## Appendix: Conductivity, field amplitude and optimum thickness of an induction-heated susceptor from absorbed powers

### A.1 Problem

A flat graphite susceptor plate for a chemical vapour deposition reactor is heated at 10 kHz. The alternating magnetic field lies parallel to the plate and has the same amplitude $H_0$, direction and phase on both faces. Five plates of one grade differ in thickness $t$. They are exposed in turn to the same field, and adjusted surroundings hold each plate at 1400 K. The time-averaged absorbed power per unit plate area, $P$, is recorded. Plate area means the area of one face, and $P$ contains the heat entering through both faces.

The readings are made for this exercise and rounded to three significant figures.

| Plate | $t$ / mm | $P$ / (W cm⁻²) |
|---|---|---|
| 1 | 10 | 1.09 |
| 2 | 20 | 7.78 |
| 3 | 30 | 19.1 |
| 4 | 50 | 26.6 |
| 5 | 70 | 25.3 |

The following uncertainties, also made for the exercise, are standard deviations:

- Each power has an independent relative error of 1 %, rounding included.
- The power scale has a calibration error of 2 % common to all readings.
- Each thickness has an independent error of 0.02 mm.

The skin depth is to be sought between 10 mm and 25 mm. Required are the conductivity $\sigma$ of the plates at this temperature, the amplitude $H_0$, the thickness that absorbs the most power in this field, and the uncertainties of all three.

### A.2 Power absorbed by a plate

The plate occupies $-t/2<z<t/2$ and is taken as unbounded along $x$ and $y$. Its conductivity is uniform, its permeability is $\mu_0$, and the displacement current is omitted. Fields vary as $e^{i\omega\tau}$, where $\tau$ is time, and amplitudes are peak values. With the magnetic field along $y$ and the current along $x$, the laws of Ampère and Faraday read

$$J=-\frac{dH}{dz},\qquad \frac{1}{\sigma}\frac{dJ}{dz}=-i\omega\mu_0H .$$

Eliminating $J$ gives

$$\frac{d^2H}{dz^2}=\kappa^2H,\qquad \kappa=\frac{1+i}{d},\qquad d=\sqrt{\frac{2}{\omega\mu_0\sigma}} ,$$

where $d$ is the skin depth. Equal fields on the two faces select the even solution:

$$H=H_0\frac{\cosh\kappa z}{\cosh(\kappa t/2)},\qquad
J=-\kappa H_0\frac{\sinh\kappa z}{\cosh(\kappa t/2)} .$$

The mean heating rate per unit volume is $|J|^2/(2\sigma)$. For real $a$,

$$|\sinh((1+i)a)|^2=\tfrac12(\cosh2a-\cos2a),\qquad
|\cosh((1+i)a)|^2=\tfrac12(\cosh2a+\cos2a).$$

With $|\kappa|^2=2/d^2$ and $x=t/d$, integration over the thickness yields

$$P=\frac{H_0^2}{\sigma d^2}\,
\frac{\int_{-t/2}^{t/2}\left[\cosh(2z/d)-\cos(2z/d)\right]dz}{\cosh x+\cos x}
=A\,F(x),$$

$$A=\frac{H_0^2}{\sigma d},\qquad
F(x)=\frac{\sinh x-\sin x}{\cosh x+\cos x}.$$

Poynting's theorem gives the same power from the fields at the faces. The electric field there has magnitude $|(\kappa/\sigma)\tanh(\kappa t/2)|H_0$, and the energy flow into each face is $\tfrac12H_0^2\,\mathrm{Re}[(\kappa/\sigma)\tanh(\kappa t/2)]$. Two faces therefore supply $A\,\mathrm{Re}[(1+i)\tanh((1+i)x/2)]$, which equals $A\,F(x)$.

### A.3 The optimum thickness

At fixed $H_0$, $\sigma$ and frequency, $A$ and $d$ are fixed and $P$ depends on thickness through $F$. The numerator of $F'(x)$ is

$$(\cosh x-\cos x)(\cosh x+\cos x)-(\sinh x-\sin x)^2=2\sinh x\sin x ,$$

and hence

$$F'(x)=\frac{2\sinh x\sin x}{(\cosh x+\cos x)^2}.$$

For $x>0$ the sign of $F'$ is that of $\sin x$. Local maxima lie at $x=(2m+1)\pi$ with $m=0,1,2,\dots$, where $F=\coth[(2m+1)\pi/2]$. This value falls as $m$ grows, so the highest maximum is the first:

$$t_{\rm opt}=\pi d,\qquad P_{\max}=A\coth(\pi/2).$$

Since $F\to1$ as $x\to\infty$, the optimum plate absorbs 9.03 % more than the thick-plate limit. Finding $t_{\rm opt}$ thus requires $d$ alone, while finding $P_{\max}$ requires $A$.

### A.4 What the readings determine

The model has two unknowns, which may be taken as $A$ and $d$. The physical parameters follow from

$$\sigma=\frac{2}{\omega\mu_0d^2},\qquad H_0=\sqrt{\frac{2A}{\omega\mu_0d}} .$$

The second relation results from inserting the first into $H_0^2=A\sigma d$.

Equal relative errors in power become equal absolute errors in its logarithm, to first order. Define $y_i=\ln(P_i/P_{\rm ref})$ with $P_{\rm ref}=1$ W cm⁻², and $\alpha=\ln(A/P_{\rm ref})$. The model then reads

$$y_i=\alpha+\ln F(t_i/d).$$

Its sensitivity to thickness is the logarithmic slope

$$g(x)=\frac{d\ln F}{d\ln x}=\frac{2x\sinh x\sin x}{(\cosh x+\cos x)(\sinh x-\sin x)} .$$

An increase of $\ln d$ changes $\ln F(t_i/d)$ at the rate $-g_i$, where $g_i=g(t_i/d)$. An increase of $\alpha$ changes every $y_i$ equally. The two effects can be separated if the $g_i$ differ from plate to plate.

This condition excludes a set of thin plates. As $x\to0$, $\sinh x-\sin x\to x^3/3$ and $\cosh x+\cos x\to2$, so that $F\to x^3/6$ and $g\to3$. The power becomes

$$P\to\frac{H_0^2t^3}{6\sigma d^4}=\frac{\omega^2\mu_0^2}{24}\,\sigma H_0^2\,t^3 ,$$

and fixes the product $\sigma H_0^2$ without its factors. At the optimum, by contrast, $g=0$: a plate of that thickness measures $A$ and is insensitive to $d$ in first order. Thin plates combined with plates near the optimum therefore supply both unknowns.

### A.5 The fit

Let $s$ be the relative standard deviation of an individual power and $n=5$ the number of plates. For a trial $d$, form

$$q_i(d)=y_i-\ln F(t_i/d).$$

The value of $\alpha$ that minimises the sum of squares is the mean $\bar q$. What remains is a function of one variable,

$$\chi^2(d)=\frac1{s^2}\sum_{i=1}^{n}(q_i-\bar q)^2 .$$

Because $dq_i/d\ln d=g_i$, the stationary condition is

$$\sum_{i=1}^{n}(g_i-\bar g)\,q_i=0 ,$$

where $\bar g$ is the mean of the $g_i$. Its numerical root in the search interval is

$d=$ 15.53 mm,

and direct numerical minimisation of $\chi^2$ gives the same value. The mean of the $q_i$ at this root gives $A=$ 24.57 W cm⁻².

The next table compares the fit with the readings. The residual is $r_i=q_i-\bar q$, and the coefficient $a_i$ is derived in Section A.6.

| Plate | Fitted $P$ / (W cm⁻²) | $100\,r_i$ | $g_i$ | $a_i$ |
|---|---|---|---|---|
| 1 | 1.08 | 0.48 | 2.972 | -0.186 |
| 2 | 7.87 | -1.09 | 2.601 | -0.142 |
| 3 | 18.9 | 0.92 | 1.578 | -0.023 |
| 4 | 26.8 | -0.66 | -0.043 | 0.167 |
| 5 | 25.2 | 0.35 | -0.192 | 0.184 |

At the minimum $\chi^2=$ 2.84. For a model linear in its two parameters and independent Gaussian reading errors of standard deviation $s$, $\chi^2$ at the minimum has mean $n-2=3$ and standard deviation $\sqrt{2(n-2)}=\sqrt6$. The value found differs from the mean by less than this standard deviation. The readings are thus compatible with the model at the stated reading error.

A broad maximum at $t_{\rm opt}=\pi d$ separates the steep rise of the fitted power from its slow fall towards the thick-plate limit $A$. The curve shows $P=A\,F(t/d)$ against thickness at 10 kHz and fixed $H_0$, with the fitted values $d=$ 15.53 mm and $A=$ 24.57 W cm⁻², and the points are the five readings. Plates 1 to 3 lie on the rise, whereas plates 4 and 5 lie beyond the maximum, where the power changes little with thickness.

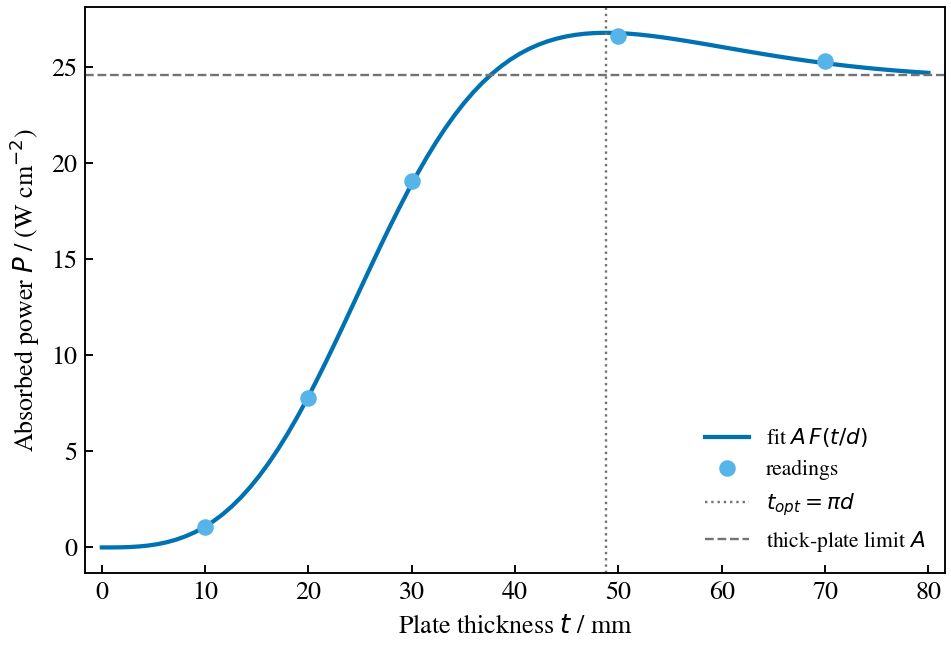

### A.6 Propagation of reading errors

Let the logarithmic readings contain small errors $e_i$. They displace the root by $\delta\ln d$ and change each $q_i$ by $e_i+g_i\,\delta\ln d$. Products of residuals with changes of $g_i$, and squares of errors, are dropped. The stationary condition becomes

$$\sum_i(g_i-\bar g)(e_i+g_i\,\delta\ln d)=0 ,$$

with the solution

$$\delta\ln d=\sum_i a_ie_i,\qquad a_i=-\frac{g_i-\bar g}{G},\qquad G=\sum_i(g_i-\bar g)^2 .$$

The sum $G$ measures how well the chosen thicknesses separate $d$ from $A$. It vanishes when all the $g_i$ coincide, as they do in the thin-plate limit of Section A.4. Independent errors of standard deviation $s$ give

$$u(\ln d)=\frac{s}{\sqrt G},$$

where $u$ denotes a standard uncertainty. Here $G=$ 8.56 and $u(\ln d)=$ 0.34 %.

A refit tests the linear formula. Raising $y_1$ by one standard deviation $s$ and minimising again changes $\ln d$ by −0.00186, while $a_1s$ equals −0.00186. The negative sign has a direct reading: more power in the thinnest plate, with the other powers unchanged, implies a smaller skin depth and a larger conductivity.

The fitted $\alpha$ is the mean of the $q_i$, so its error is

$$\delta\alpha=\bar e+\bar g\,\delta\ln d=\sum_i c_ie_i,\qquad c_i=\frac1n+\bar g\,a_i .$$

From $\sigma\propto d^{-2}$ and $H_0\propto(A/d)^{1/2}$ follow

$$\delta\ln\sigma=-2\,\delta\ln d,$$

$$\delta\ln H_0=\tfrac12(\delta\alpha-\delta\ln d)=\sum_i b_ie_i,\qquad
b_i=\tfrac12\left[\frac1n+(\bar g-1)a_i\right].$$

The coefficients $a_i$ sum to zero. The mean error $\bar e$ and $\delta\ln d$ are therefore uncorrelated when the reading errors are independent and equally large, and

$$u^2(\alpha)=s^2\left(\frac1n+\frac{\bar g^2}{G}\right),\qquad
u^2(\ln H_0)=\frac{s^2}{4}\left[\frac1n+\frac{(\bar g-1)^2}{G}\right].$$

These reading errors alone contribute 0.65 % to $A$ and 0.23 % to $H_0$.

### A.7 Thickness and calibration errors

Suppose that plate $i$ is recorded as thicker than it is by the small fraction $\theta_i$. The calculated $\ln F$ rises by $g_i\theta_i$, and $q_i$ falls by the same amount. The thickness error acts like a reading error $e_i=-g_i\theta_i$. With the thickness uncertainty $u_t$, the variance carried by plate $i$ becomes

$$v_i=s^2+\left(\frac{g_iu_t}{t_i}\right)^2 .$$

For plate 1 the thickness part corresponds to a power error of 0.59 %. The factor $g_i$ approaches 3 for a thin plate because its power varies as $t^3$.

A calibration error multiplies all powers by one factor $1+\epsilon$. Every $q_i$ then shifts equally, the differences $q_i-\bar q$ stay the same, and $d$, $\sigma$ and $t_{\rm opt}$ are unaffected. The amplitude $A$ is multiplied by $1+\epsilon$ and $H_0$ by $(1+\epsilon)^{1/2}$. With $u_c$ for the standard deviation of $\epsilon$, the complete uncertainties are

$$u^2(\ln d)=\sum_i a_i^2v_i,\qquad u(\ln\sigma)=2u(\ln d),$$

$$u^2(\ln H_0)=\sum_i b_i^2v_i+\frac{u_c^2}{4},\qquad
u^2(\ln P_{\max})=\sum_i c_i^2v_i+u_c^2 .$$

The last line uses $P_{\max}=A\coth(\pi/2)$, whose numerical factor carries no error. In $H_0$ the calibration part exceeds the part from readings and thicknesses combined. Repeating the readings lowers the smaller part and leaves the larger one as it is.

### A.8 Results

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Skin depth $d$ / mm | 15.53 | 0.06 |
| Conductivity $\sigma$ / (kS m⁻¹) | 105.0 | 0.8 |
| Field amplitude $H_0$ / (kA m⁻¹) | 20.02 | 0.21 |
| Optimum thickness $t_{\rm opt}$ / mm | 48.8 | 0.2 |
| Maximum power $P_{\max}$ / (W cm⁻²) | 26.8 | 0.6 |

These values describe the plates of the exercise at 1400 K and 10 kHz.

The error in $t_{\rm opt}$ costs power in second order. Differentiating $F'$ at its zero gives

$$\frac{F''(\pi)}{F(\pi)}=-\frac{2}{\cosh\pi-1}.$$

A plate whose thickness differs from the true optimum by the small fraction $\eta$ has $x=\pi(1+\eta)$. Taylor's expansion to second order gives its relative loss of power:

$$\frac{P_{\max}-P}{P_{\max}}=\frac{\pi^2\eta^2}{\cosh\pi-1}.$$

Replacing $\eta^2$ by the variance $u^2(\ln d)$ gives an expected relative loss of 1.2 × 10⁻⁵ for a plate cut to the inferred optimum. The readings thus fix the optimum power more tightly with respect to the choice of thickness than with respect to the power scale, whose relative uncertainty is 2 %.